# When surface sites fill up: a correction to the apparent activation energy of GaP growth

## 1. The linear result

A GaP layer grows from trimethylgallium and tertiarybutylphosphine. Take the phosphorus source in such excess that the gallium supply sets the growth rate. One gallium-carrying species stands for everything that trimethylgallium delivers to the surface. Its concentration is $c_0$ at the outer edge of the gas boundary layer, equal to the inlet value and held fixed as the temperature changes, and $c_s$ just above the surface.

Two fluxes must agree in steady state:

$$J=h\,(c_0-c_s),\qquad J=k_s\,c_s .$$

Here $h$ is the mass-transfer coefficient and $k_s$ the surface rate coefficient, both with the dimension of a velocity. The growth rate is $G=\Omega J$, where $\Omega$ is the crystal volume per GaP formula unit, taken as independent of temperature.

Eliminating $c_s$ gives

$$J=\frac{k_s h}{k_s+h}\,c_0,\qquad \frac{c_0}{J}=\frac1{k_s}+\frac1h .$$

The two steps act as resistances in series. Write $u=1/(k_BT)$, and define the local Arrhenius energy of any positive quantity $X$ by

$$E_X=-\frac{d\ln X}{du}=k_BT^2\,\frac{d\ln X}{dT}.$$

Let $E_s$ and $E_h$ be the local energies of $k_s$ and $h$, and $E_{\rm app}$ that of $G$.

**Predict.** Which step's energy dominates when $k_s\ll h$: that of the slow step or that of the fast one?

Differentiate $\ln J=\ln k_s+\ln h-\ln(k_s+h)+\ln c_0$:

$$E_{\rm app}=E_s+E_h-\frac{k_sE_s+hE_h}{k_s+h}=\frac{hE_s+k_sE_h}{k_s+h}\equiv E_{\rm lin}.$$

The slow step dominates. The weight of $E_s$ is $h/(k_s+h)$, which is the share of $1/k_s$ in the total resistance.

With $\kappa=k_s/h$ and $D=E_s-E_h$, the same result reads

$$E_{\rm lin}=E_h+\frac{D}{1+\kappa}.$$

## 2. The assumption to examine

The line $J=k_sc_s$ says that the surface reaction is of first order in $c_s$, whatever the value of $c_s$. This is where the assumption enters: it makes the surface resistance $1/k_s$ independent of concentration.

**Predict.** According to $E_{\rm lin}$, what happens to the apparent energy if $c_0$ is halved at every temperature?

Nothing happens, since $c_0$ is absent from $E_{\rm lin}$. Keep this in mind: a dependence on $c_0$ will be the mark of the correction.

Now give the surface a finite number of equivalent sites, $N$ per unit area, each holding at most one gallium-carrying species. Let $\theta$ be the occupied fraction. Species arrive at empty sites at the rate $k_ac_s(1-\theta)$ per site. An occupied site empties by desorption, with rate coefficient $k_d$, or by irreversible incorporation, with rate coefficient $k_r$. Phosphorus species are assumed not to compete for these sites. In steady state

$$k_ac_s(1-\theta)=(k_d+k_r)\,\theta .$$

**Predict.** Solve for $\theta$ before reading on, and find the flux at small $c_s$.

With $b=k_a/(k_d+k_r)$,

$$\theta=\frac{bc_s}{1+bc_s},\qquad J=Nk_r\theta=\frac{k_sc_s}{1+bc_s},\qquad k_s=Nk_rb .$$

The old law is the limit $bc_s\to0$, and $k_s$ is now identified as the initial slope of the rate. Setting $b=0$ in the denominator while keeping $k_s$ finite is the assumption in its sharpest form.

The coefficient $b$ has its own temperature dependence. Define

$$Q=+\frac{d\ln b}{du},$$

so that $Q>0$ means that $b$ falls on heating. Since $k_s=Nk_rb$ with constant $N$, the incorporation step has the local energy $E_r=E_s+Q$.

## 3. The flux to first order in crowding

Measure the surface concentration by $y=c_s/c_0$ and the crowding by $\beta=bc_0$. The flux balance becomes

$$1-y=\frac{\kappa y}{1+\beta y},$$

or

$$\beta y^2+(1+\kappa-\beta)\,y-1=0 .$$

For $\beta>0$ the product of the two roots is $-1/\beta$, so one root is positive:

$$y=\frac{2}{(1+\kappa-\beta)+\sqrt{(1+\kappa-\beta)^2+4\beta}} .$$

**Predict.** Will crowding raise or lower the concentration just above the surface?

Insert $y=y_0+\beta y_1$ into the quadratic and collect powers of $\beta$. The zeroth order gives $y_0=1/(1+\kappa)$. The first order gives

$$y_0^2-y_0+(1+\kappa)\,y_1=0,\qquad y_1=\frac{y_0(1-y_0)}{1+\kappa}=\frac{\kappa}{(1+\kappa)^3}.$$

Since $y_1>0$, the concentration rises: a surface that consumes less lets the gas above it become richer. The flux is $J=hc_0(1-y)$, hence

$$J=\frac{k_sh}{k_s+h}\,c_0\left[1-\frac{\beta}{(1+\kappa)^2}+O(\beta^2)\right].$$

**Pause.** Why are there two factors of $1/(1+\kappa)$?

The first belongs to the coverage, $\theta\approx\beta y_0=\beta/(1+\kappa)$. Crowding raises the surface resistance by the fraction $\theta$. The surface holds the share $1/(1+\kappa)$ of the total resistance, which supplies the second factor.

## 4. The energy correction

The apparent energy needs the logarithm of the flux:

$$\ln J=\ln\!\left(\frac{k_sh}{k_s+h}\,c_0\right)-\frac{\beta}{(1+\kappa)^2}+O(\beta^2).$$

**Predict.** Two quantities in the middle term depend on temperature. Which sign does each contribute to $E_{\rm app}$ if $Q>0$ and $D>0$?

At fixed $c_0$,

$$\frac{d\beta}{du}=Q\beta,\qquad \frac{d\kappa}{du}=-D\kappa .$$

Therefore

$$\frac{d}{du}\,\frac{\beta}{(1+\kappa)^2}=\frac{Q\beta}{(1+\kappa)^2}+\frac{2D\kappa\beta}{(1+\kappa)^3}.$$

The minus sign in $\ln J$ and the minus sign in the definition of the energy cancel. To first order in $\beta$,

$$\boxed{\,E_{\rm app}=E_{\rm lin}+\delta E,\qquad \delta E=\frac{\beta}{(1+\kappa)^2}\left[Q+\frac{2\kappa}{1+\kappa}\,(E_s-E_h)\right]\,}$$

Both contributions are positive under the stated signs. Heating empties sites, which adds the $Q$ term. Heating also raises $\kappa$, which lowers the coverage and the surface share of the resistance; each of these supplies one of the two equal parts of the second term.

Test the ends of the crossover:

- For $\kappa\to0$, $\delta E\to\beta Q$. The surface controls the rate, and the energy begins to move from $E_s$ towards $E_r=E_s+Q$.
- For $\kappa\to\infty$ at fixed $\beta$, $\delta E\to0$. The gas controls the rate, and the state of the sites drops out.

## 5. The same energy without expansion

A formula for any $\beta$ shows what becomes of the resistance weights. Let $\sigma=d\ln c_s/du$, and differentiate each expression for the flux separately.

The transport expression gives

$$E_{\rm app}=E_h+\frac{y}{1-y}\,\sigma .$$

The surface expression gives

$$E_{\rm app}=E_s+\theta Q-(1-\theta)\,\sigma .$$

**Predict.** The factor $1-\theta$ has a kinetic meaning. What is it?

It is the local reaction order, $\partial\ln J/\partial\ln c_s$ at fixed temperature for the surface law. Eliminating $\sigma$ yields

$$E_{\rm app}=\frac{y\,(E_s+\theta Q)+(1-\theta)(1-y)\,E_h}{y+(1-\theta)(1-y)} .$$

For $\theta=0$ the denominator is 1 and $y=h/(k_s+h)$, so the linear result returns. For $\theta>0$ and at given $y$, the surface energy becomes $E_s+\theta Q$, and the transport weight before normalization is multiplied by the reaction order.

## 6. How large is it for GaP?

The numbers below belong to a model of GaP growth whose kinetic parameters are assumed. They are not measured properties of GaP or of the two sources.

| Quantity | Value | Status |
|---|---:|---|
| Gallium-source concentration $c_0$ | 10¹⁴ cm⁻³ | given |
| Crossover temperature $T_r$, where $k_s=h$ | 850 K | assumed |
| Surface energy $E_s$ | 1.0 eV | assumed |
| Energy $Q=d\ln b/du$ of the coefficient $b$ | 0.5 eV | assumed |
| Coefficient $b$ at $T_r$ | 5 × 10⁻¹⁶ cm³ | assumed |
| Exponent $m$ in $h\propto T^m$ | 1.5 | assumed |

The energies $E_s$ and $Q$ are taken as constant, so

$$k_s\propto e^{-E_su},\qquad b\propto e^{Qu}.$$

**Predict.** What is the local energy of a coefficient that follows a power law, $h\propto T^m$?

From $E_h=k_BT^2\,d\ln h/dT$ it is $E_h=mk_BT$. At $T_r$ this gives 0.110 eV. With $\kappa=1$ there, the linear result is the plain mean of $E_s$ and $E_h$, namely 0.555 eV.

The crowding parameter at $T_r$ is $\beta=bc_0=$ 0.0500. The boxed formula then becomes

$$\delta E=\frac{\beta}{4}\,(Q+E_s-E_h),$$

which equals 17.4 meV.

**Predict.** Cool the surface below $T_r$. Does the correction grow or shrink in this model?

Cooling raises $\beta$ and lowers $\kappa$. Three temperatures show the outcome:

| $T$ (K) | $\kappa$ | $\beta$ | $E_{\rm lin}$ (eV) | first-order $\delta E$ (meV) | full $E_{\rm app}-E_{\rm lin}$ (meV) |
|---:|---:|---:|---:|---:|---:|
| 800 | 0.467 | 0.0766 | 0.715 | 38.1 | 37.5 |
| 850 | 1 | 0.0500 | 0.555 | 17.4 | 17.4 |
| 900 | 1.96 | 0.0342 | 0.415 | 6.52 | 6.57 |

The correction grows on cooling. The last column uses the formula of Section 5, and at all three temperatures the first-order value differs from it by less than one twentieth of the first-order value. Relative to $E_{\rm lin}$, the full correction is 5.24 % at 800 K, 3.14 % at 850 K and 1.58 % at 900 K.

## 7. Where along the crossover does crowding matter most?

Temperature changes $\beta$ and $\kappa$ together. To separate them, stay at $T_r$ and change the scale of $h$ through the boundary-layer thickness, leaving the exponent $m$ unchanged. Then $\beta$, $Q$ and $D$ are fixed while $\kappa$ varies.

**Predict.** Is $\delta E$ largest in the kinetic limit $\kappa\to0$, where the surface has full control?

Let $s=1/(1+\kappa)$ be the surface share of the resistance in the linear problem. Then

$$\frac{\delta E}{\beta}=s^2\left[Q+2(1-s)D\right],$$

$$\frac{d}{ds}\,\frac{\delta E}{\beta}=2s\,(Q+2D-3Ds).$$

If $0<Q<D$, the derivative changes from positive to negative at

$$s_*=\frac{Q+2D}{3D}<1,\qquad \kappa_*=\frac{D-Q}{Q+2D},\qquad \delta E_{\max}=\beta\,\frac{(Q+2D)^3}{27D^2}.$$

The maximum lies inside the crossover. For small $\kappa$, $\delta E\approx\beta\,[Q+2\kappa(D-Q)]$: the gain from the temperature dependence of $\kappa$ outweighs the reduction of the $Q$ term when $D>Q$.

The model satisfies $Q<D$ at $T_r$. Its maximum lies at $\kappa_*=$ 0.171 and amounts to 27.7 meV, compared with the kinetic-limit value $\beta Q=$ 25 meV. If instead $Q\ge D>0$, the derivative stays positive for $0<s<1$, and the kinetic limit gives the largest correction.

The ratio $\kappa=k_s/h$ is varied through the scale of $h$ in the plot of the first-order $\delta E$ and the full $E_{\rm app}-E_{\rm lin}$, with the temperature fixed at 850 K and $\beta$ at 0.0500. Both curves rise from the kinetic limit to a maximum inside the crossover and then fall towards zero as the gas takes control. Near the maximum the full correction lies slightly below the first-order one.

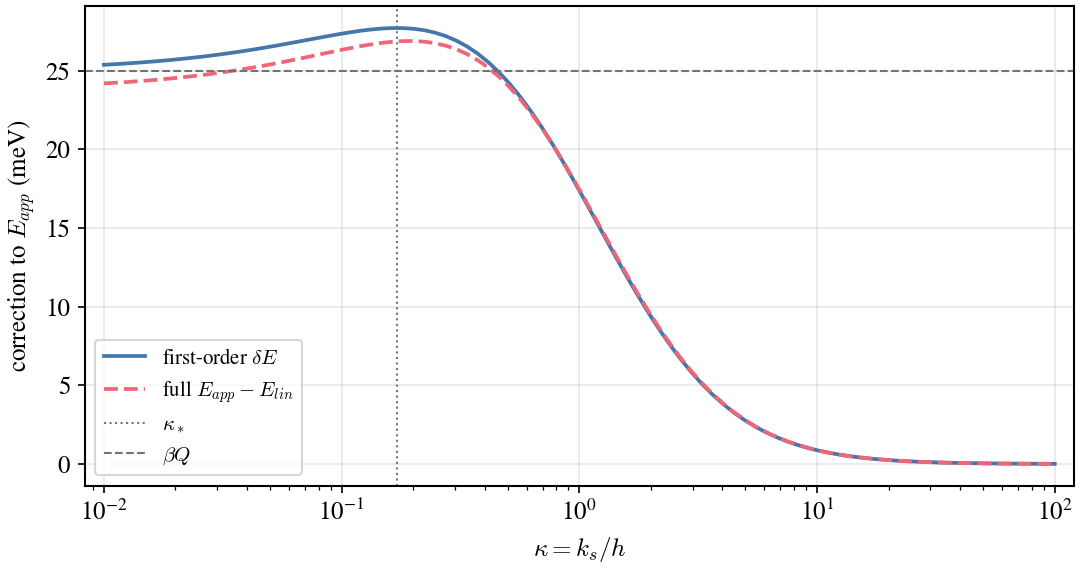

## 8. Two uses of the correction

**Recovering the surface energy.** Suppose that $\kappa$ and $E_h$ are known and that the linear formula is inverted to obtain $E_s$:

$$E_s^{\rm inferred}=(1+\kappa)E_{\rm app}-\kappa E_h .$$

**Predict.** Is the error in $E_s$ equal to the error in $E_{\rm app}$?

It is larger by the factor $1+\kappa$:

$$E_s^{\rm inferred}-E_s=(1+\kappa)(E_{\rm app}-E_{\rm lin}).$$

At 800 K the model gives an excess of 55.0 meV over the true 1.0 eV.

**Removing the first correction.** Return to the question about halving $c_0$. At fixed temperature and flow, $\kappa$ stays the same and $\beta$ halves. The apparent energy has the expansion

$$E_{\rm app}(c_0)=E_{\rm lin}+A\,c_0+B\,c_0^2+O(c_0^3),$$

where $Ac_0=\delta E$.

**Predict.** Which combination of $E_{\rm app}(c_0)$ and $E_{\rm app}(c_0/2)$ removes the term in $A$?

Twice the second minus the first does so:

$$2E_{\rm app}(c_0/2)-E_{\rm app}(c_0)=E_{\rm lin}-\tfrac12Bc_0^2+O(c_0^3).$$

In the model at 800 K, this combination reduces the distance from $E_{\rm lin}$ from 37.5 meV to 0.34 meV. Two Arrhenius series, one at half the gallium-source concentration of the other, thus reveal the crowding term and remove its leading part.